# Isotherm and adiabat bounds for a bonding stack: the assumption of perfect contact

## Statement

A cell of a bonded stack is a prism between $z=-H$ and $z=H$, with the bond plane at $z=0$ and lateral position $x$. Conduction is steady, free of sources and governed by Fourier's law. The conductivity $k(x,z)$ is a positive, piecewise constant scalar that does not depend on temperature. The sides are insulated, each end face is isothermal, and heat flows towards $+z$.

Angle brackets denote the average over the cross-section at fixed $z$, and $\int dz$ without limits runs over the whole height. Heat flux and temperature are divided by the mean vertical flux. This gives a dimensionless flux $\mathbf j$ and a scaled temperature $\theta$, with $\mathbf j=-k\nabla\theta$ and $\langle j_z\rangle=1$. The resistance of unit area is $R=\theta(-H)-\theta(H)$, and the flux through the bond plane is $u(x)=j_z(x,0)$.

**Bounds for perfect contact.** If the temperature is continuous across every material boundary, then

$$R_{\rm iso}\le R\le R_{\rm ad},\qquad R_{\rm iso}=\int\frac{dz}{\langle k\rangle},\qquad R_{\rm ad}=\Big\langle\frac1\rho\Big\rangle^{-1},\qquad \rho(x)=\int\frac{dz}{k}. \tag{1}$$

The isotherm bound $R_{\rm iso}$ treats each horizontal plane as isothermal and adds the layers in series. The adiabat bound $R_{\rm ad}$ forbids lateral flow and adds columns of resistance $\rho(x)$ in parallel.

**The assumption dropped.** Let the bond plane have a positive, piecewise constant contact resistance $r(x)$, so that

$$\theta_r(x,0^-)-\theta_r(x,0^+)=r(x)\,u_r(x). \tag{2}$$

The subscript $r$ marks the solution with this jump, while $R$, $\mathbf j$ and $u$ continue to refer to perfect contact. All other boundaries remain perfect. Four results follow.

**First correction.** To first order in $r$, the resistance rises by the contact resistance weighted with the square of the unperturbed flux, provided this average is finite:

$$\delta_1=\langle r\,u^2\rangle. \tag{3}$$

**Finite contact resistance.** For $r$ of any size,

$$\delta_{\rm iso}\le R_r-R\le\delta_1,\qquad \delta_{\rm iso}=\langle 1/r\rangle^{-1}. \tag{4}$$

**Corrected bounds.** Equation (1) is replaced by

$$R_{\rm iso}+\delta_{\rm iso}\le R_r\le\Big\langle\frac1{\rho+r}\Big\rangle^{-1}=R_{\rm ad}+\delta_{\rm ad}+O(r^2),\qquad \delta_{\rm ad}=R_{\rm ad}^2\Big\langle\frac r{\rho^2}\Big\rangle. \tag{5}$$

**Closed form for a pad layer.** Suppose that the conductivity in the pad layer $|z|<t_p$ is a function $k_p(x)$ independent of $z$. Then

$$\left|\sqrt{\frac{\delta_1}{\delta_*}}-1\right|\le\eta,\qquad \delta_*=\frac{\langle r\,k_p^2\rangle}{\langle k_p\rangle^2},\qquad \eta^2=\frac{\ell\lambda_1}{\sinh(2\lambda_1t_p)}\,\frac{R_+-R_{\rm iso}}{\delta_*}. \tag{6}$$

Here $R_+$ is any upper bound on $R$, the length $\ell$ is the largest value of $r\,k_p$, and $\lambda_1$ is the smallest decay constant of the lateral modes of the pad layer, defined below.

For the model stack of the last section, whose parameters are all assumed, $\delta_1$ lies between 3.91 and 4.01 m² K/GW. This is between 12.7 % and 16.4 % of the resistance with perfect contact.

## Where perfect contact enters

Call a field $\mathbf w$ admissible if it is free of divergence, has a continuous normal component at every internal boundary, does not cross the sides, and satisfies $\langle w_z\rangle=1$. Both $\mathbf j$ and $\mathbf j_r$ are admissible. For any field define

$$D[\mathbf w]=\int\Big\langle\frac{|\mathbf w|^2}{k}\Big\rangle dz\ \ge 0.$$

For admissible $\mathbf w$, Fourier's law gives $\mathbf w\cdot\mathbf j_r/k=-\nabla\cdot(\theta_r\mathbf w)$. Apply the divergence theorem to the two halves of the cell separately. The sides contribute nothing, the isothermal end faces contribute $R_r$, and the two sides of the bond plane leave a surface term:

$$\int\Big\langle\frac{\mathbf w\cdot\mathbf j_r}{k}\Big\rangle dz=R_r-\Big\langle w_z(x,0)\,\big[\theta_r(x,0^-)-\theta_r(x,0^+)\big]\Big\rangle. \tag{7}$$

The assumption enters at this step: perfect contact removes the last term. The integral of $\langle\mathbf w\cdot\mathbf j/k\rangle$ then equals $R$ for every admissible $\mathbf w$. The choice $\mathbf w=\mathbf j$ gives $D[\mathbf j]=R$, and expanding the square gives

$$D[\mathbf w]=R+D[\mathbf w-\mathbf j]. \tag{8}$$

Every admissible field therefore supplies an upper bound on $R$. The column field $\mathbf w=\mathbf e_zR_{\rm ad}/\rho(x)$ is admissible and has $D=R_{\rm ad}^2\langle1/\rho\rangle=R_{\rm ad}$, which proves the upper half of (1).

For the lower half take $\mathbf j_{\rm iso}=\mathbf e_z\,k/\langle k\rangle$, which need not be admissible. It has $D[\mathbf j_{\rm iso}]=R_{\rm iso}$. Since $\langle j_z\rangle=1$ at every height, the integral of $\langle\mathbf j\cdot\mathbf j_{\rm iso}/k\rangle$ is also $R_{\rm iso}$. Hence

$$D[\mathbf j-\mathbf j_{\rm iso}]=R-R_{\rm iso}\ge0. \tag{9}$$

## The correction

### Bounds at finite contact resistance

With the jump (2), the surface term in (7) becomes $\langle r\,w_z u_r\rangle$. Moving it to the left and repeating the steps that led to (8) gives

$$R_r=\min_{\mathbf w}\Big(D[\mathbf w]+\big\langle r\,w_z(x,0)^2\big\rangle\Big), \tag{10}$$

where the minimum runs over admissible fields and is reached at $\mathbf w=\mathbf j_r$.

The trial field $\mathbf w=\mathbf j$ in (10) gives $R_r\le R+\delta_1$, the upper half of (4). Evaluating (10) at its minimum and using (8) for $D[\mathbf j_r]$ gives

$$R_r-R=D[\mathbf j_r-\mathbf j]+\langle r\,u_r^2\rangle. \tag{11}$$

The first term is not negative. The second is at least $\delta_{\rm iso}$, because the Cauchy–Schwarz inequality gives $1=\langle u_r\rangle^2\le\langle r u_r^2\rangle\langle1/r\rangle$. This proves the lower half of (4) and, with $R\ge R_{\rm iso}$, the lower half of (5).

The upper half of (5) follows from (10) with a vertical trial field proportional to $1/(\rho+r)$. Inserting $1/(\rho+r)=1/\rho-r/\rho^2+O(r^2)$ yields $\delta_{\rm ad}$.

By (4), the lower bound in (1) remains valid for imperfect contact. The upper bound in (1) can be violated: laterally uniform layers with uniform $r$ have $R=R_{\rm ad}$ and $u=1$, so that $R_r=R_{\rm ad}+r$.

### The first-order term

Replace $r$ by $sr$, label the solution by $s$, and let $s\to0$. Equations (4) and (11) give $D[\mathbf j_s-\mathbf j]\le s\delta_1$, which tends to zero. For a smooth function $\psi(x)$ put $\chi=\psi(x)(1-z/H)$ in the upper half of the cell. The divergence theorem gives

$$\langle\psi\,(u_s-u)\rangle=-\int_0^H\big\langle(\mathbf j_s-\mathbf j)\cdot\nabla\chi\big\rangle\,dz,$$

and the right side tends to zero by the Cauchy–Schwarz inequality. Next, (11) and $(ru_s-\psi)^2/r\ge0$ give

$$\frac{R_s-R}{s}\ge\langle r u_s^2\rangle\ge2\langle\psi u_s\rangle-\Big\langle\frac{\psi^2}{r}\Big\rangle.$$

As $s\to0$ the last expression tends to $2\langle\psi u\rangle-\langle\psi^2/r\rangle$. This comes arbitrarily close to $\delta_1$ when $\psi$ approaches $ru$ in mean square. By (4) the quotient on the left cannot exceed $\delta_1$. Its limit is therefore $\delta_1$, which proves (3).

### The flux at the bond plane

Define the lateral modes of the pad layer by

$$-\nabla_x\cdot(k_p\nabla_x\phi_n)=\lambda_n^2\,k_p\phi_n,$$

with no flux through the sides and with $\langle k_p\phi_m\phi_n\rangle$ equal to 1 for $m=n$ and 0 otherwise. The constant mode has $\lambda_0=0$. The others have $0<\lambda_1\le\lambda_2\le\dots$ and carry no net heat, since orthogonality to the constant means $\langle k_p\phi_n\rangle=0$. For perfect contact, separation of variables in $|z|<t_p$ gives

$$\theta=\theta_0-\frac{z}{\langle k_p\rangle}+\sum_{n\ge1}\phi_n(x)\,\big(A_n\sinh\lambda_nz+B_n\cosh\lambda_nz\big).$$

The linear term produces the flux $\mathbf j_{\rm iso}$, whose value on the bond plane is $u_*=k_p/\langle k_p\rangle$. The sum produces $\mathbf j-\mathbf j_{\rm iso}$. Its contribution to (9) from the pad layer cannot exceed the whole, so

$$\sum_{n\ge1}\lambda_n\,(A_n^2+B_n^2)\sinh(2\lambda_nt_p)\le R_+-R_{\rm iso}.$$

On the bond plane $u-u_*=-k_p\sum_n\lambda_nA_n\phi_n$. Because $\lambda/\sinh(2\lambda t_p)$ decreases with $\lambda$,

$$\big\langle r(u-u_*)^2\big\rangle\le\ell\,\Big\langle\frac{(u-u_*)^2}{k_p}\Big\rangle=\ell\sum_{n\ge1}\lambda_n^2A_n^2\le\frac{\ell\lambda_1\,(R_+-R_{\rm iso})}{\sinh(2\lambda_1t_p)}.$$

The right side is $\eta^2\delta_*$, and $\langle ru_*^2\rangle=\delta_*$. The triangle inequality for the norm $\langle r\,v^2\rangle^{1/2}$ of a profile $v(x)$ now gives (6). It also shows that $\delta_1$ is finite.

## Size for pads below staggered vias

### The model

The model consists of long parallel stripes of metal in a dielectric, with pitch $2L$. The cell $0<x<L$ runs from the centre of a pad to the centre of a via. Its sides are mirror planes, so no heat crosses them. The lower die is the mirror image of the upper die in the bond plane.

All dimensions and properties are assumed, and the results are those of this model. The half-pitch is $L$ = 500 nm. The conductivities are $k_m$ = 300 W/(m K) for the metal and $k_d$ = 1.5 W/(m K) for the dielectric. The contact resistance is $r_m$ = 2.0 m² K/GW between pads and $r_d$ = 10 m² K/GW between dielectrics. From the bond plane upwards the layers are:

| Layer | Assumed thickness | Metal occupies |
|---|---|---|
| Pad | $t_p$ = 1000 nm | $0<x<a$, with $a=L/2$ |
| Wiring line | $t_l$ = 200 nm | the whole width |
| Via | $t_v$ = 300 nm | $L-b<x<L$, with $b$ = 100 nm |

### Resistance with perfect contact

The mean conductivities of the pad and via layers are $\bar k_p=k_d+(k_m-k_d)a/L$ and $\bar k_v=k_d+(k_m-k_d)b/L$. The isotherm bound is

$$R_{\rm iso}=2\left(\frac{t_p}{\bar k_p}+\frac{t_l}{k_m}+\frac{t_v}{\bar k_v}\right).$$

The columns through the pad, the gap and the via have area fractions $a/L$, $1-(a+b)/L$ and $b/L$. Their resistances are

$$\rho_1=2\left(\frac{t_p+t_l}{k_m}+\frac{t_v}{k_d}\right),\quad \rho_2=2\left(\frac{t_l}{k_m}+\frac{t_p+t_v}{k_d}\right),\quad \rho_3=2\left(\frac{t_p}{k_d}+\frac{t_l+t_v}{k_m}\right).$$

These give $R_{\rm iso}$ = 24.4 m² K/GW and $R_{\rm ad}$ = 646 m² K/GW. Because pad and via are staggered, every column crosses dielectric.

A smaller upper bound comes from an admissible field confined to the metal. Take $w_z=L/a$ in the pad and $w_z=L/b$ in the via. In the line, let $\zeta$ run from 0 at the lower surface to 1 at the upper surface. Put $w_z=(1-\zeta)L/a$ above the pad, $w_z=\zeta L/b$ below the via, and $w_z=0$ between them.

Zero divergence then makes $w_x$ in the line rise linearly from 0 to $L/t_l$ across the pad, stay constant across the gap, and fall linearly to 0 across the via. The lower die carries the mirrored field with its direction reversed. Integration of $|\mathbf w|^2/k_m$ gives

$$R_+=\frac{2L}{k_m}\left[\frac{t_p+t_l/3}{a}+\frac{t_v+t_l/3}{b}+\frac{L-\tfrac23(a+b)}{t_l}\right].$$

By (8) and (9), $R$ lies between 24.4 and $R_+$ = 30.9 m² K/GW.

### The contact correction

The modes are proportional to $\cos\lambda x$ in the pad and to $\cos\lambda(L-x)$ in the dielectric. Continuity of $\phi$ and of $k_p\,d\phi/dx$ at $x=L/2$ requires $(k_m+k_d)\sin\lambda L=0$, so $\lambda_1=\pi/L$. With $\ell=r_mk_m$ = 600 nm, equation (6) gives $\eta$ = 0.0066. The closed form is

$$\delta_*=\frac aL\,r_m\Big(\frac{k_m}{\bar k_p}\Big)^2+\Big(1-\frac aL\Big)\,r_d\Big(\frac{k_d}{\bar k_p}\Big)^2.$$

Its value is 3.96 m² K/GW, of which the dielectric term is a fraction 1.2 × 10⁻⁴. For $k_d/k_m\to0$ it tends to $r_mL/a$, the contact resistance of the pads divided by their area fraction. The correction $\delta_1$ lies between $(1-\eta)^2\delta_*$ and $(1+\eta)^2\delta_*$, that is, between 3.91 and 4.01 m² K/GW.

Each quantity in the following table has the form $\langle r\,v^2\rangle$ for a flux profile $v$ with $\langle v\rangle=1$.

| Quantity | Profile $v$ | Share of heat through the pads (%) | Value (m² K/GW) |
|---|---|---|---|
| Area mean $\langle r\rangle$ | $1$ | 50 | 6 |
| Isotherm shift $\delta_{\rm iso}$ | $\delta_{\rm iso}/r$ | 83.3 | 3.33 |
| Adiabat shift $\delta_{\rm ad}$ | $R_{\rm ad}/\rho$ | 79.2 | 3.39 |
| Closed form $\delta_*$ | $k_p/\bar k_p$ | 99.5 | 3.96 |

The lower limit of $\delta_1$ exceeds both $\delta_{\rm iso}$ and $\delta_{\rm ad}$. Thus the bounds (5) enclose the resistance, but their first-order shifts do not enclose its first-order shift. The area mean exceeds the upper limit of $\delta_1$, so adding $\langle r\rangle$ in series overestimates the effect of the contact in this stack.

The shifts $\langle r\,v^2\rangle$ of the table are plotted against $r_d/r_m$, with $r_m$ = 2.0 m² K/GW and the geometry and conductivities held fixed. The closed form $\delta_*$ hardly changes, because almost all the heat crosses the pads, and $\delta_{\rm iso}$ approaches it from below as $r_d$ grows. The area mean and the adiabat shift give more weight to the dielectric, so they lie below $\delta_*$ at small $r_d$ and above it at large $r_d$.

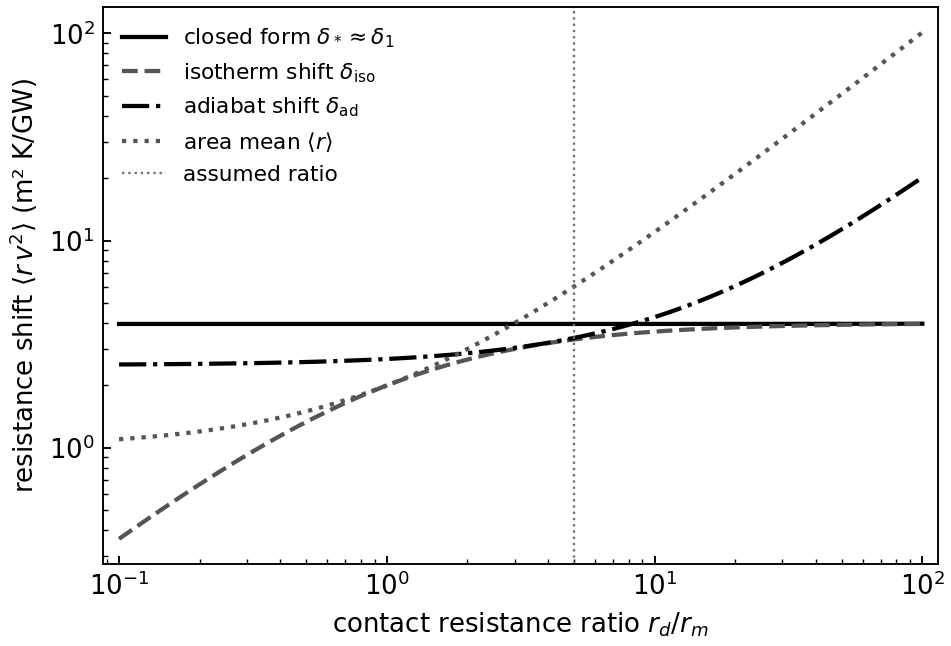

At the assumed contact resistances, (4) places the full increase $R_r-R$ between 3.33 and 4.01 m² K/GW. The terms beyond first order therefore lower the increase by at most 17 % of $\delta_1$. The resistance $R_r$ lies between 27.7 and 34.9 m² K/GW. Dropping perfect contact raises the adiabat bound by 0.52 % to first order, whereas it raises the resistance of the cell by between 10.8 % and 16.4 %.